# Half the error, four times the work?

Operation counts for kinetic Monte Carlo of Coulomb-coupled electrons hopping between traps. The split scheme updates the short-range potential after each hop and lets the smooth remainder go stale until a Fourier refresh. Stale-energy variance grows in proportion to the summed squared displacements, so I expected half the rms error to mean four times the refreshes, and four times the cost.

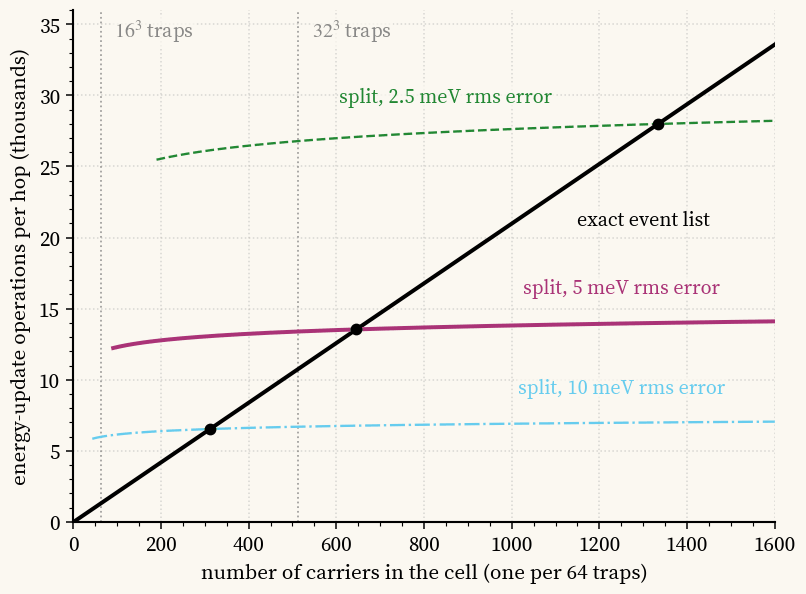

At the right edge, I multiplied the light-blue value by four. That lands on green, not magenta, and green is *two* halvings away.

## Where did the other factor go?

The splitting length $\ell$ is re-optimized for each tolerance. Local updates cost $\propto \ell^3$; refreshes cost $\propto 1/(\ell^3\delta^2)$, with $\delta$ the estimated rms error. At the optimum each takes half the work. Now halve $\delta$:

- $\ell$ kept: $\tfrac12 + 4\times\tfrac12 = 2.5$
- $\ell^3$ doubled: $2\times\tfrac12 + \tfrac42\times\tfrac12 = 2$

So larger local balls cut the refresh cost from 2 to 1, for only $\tfrac12$ more local work. Cost goes as $1/\delta$, not $1/\delta^2$.

The black dots show the price in system size: each halving slightly more than doubles the carrier number at which splitting starts to pay, because the split curves still creep upward. These are energy-update counts; running times may cross elsewhere.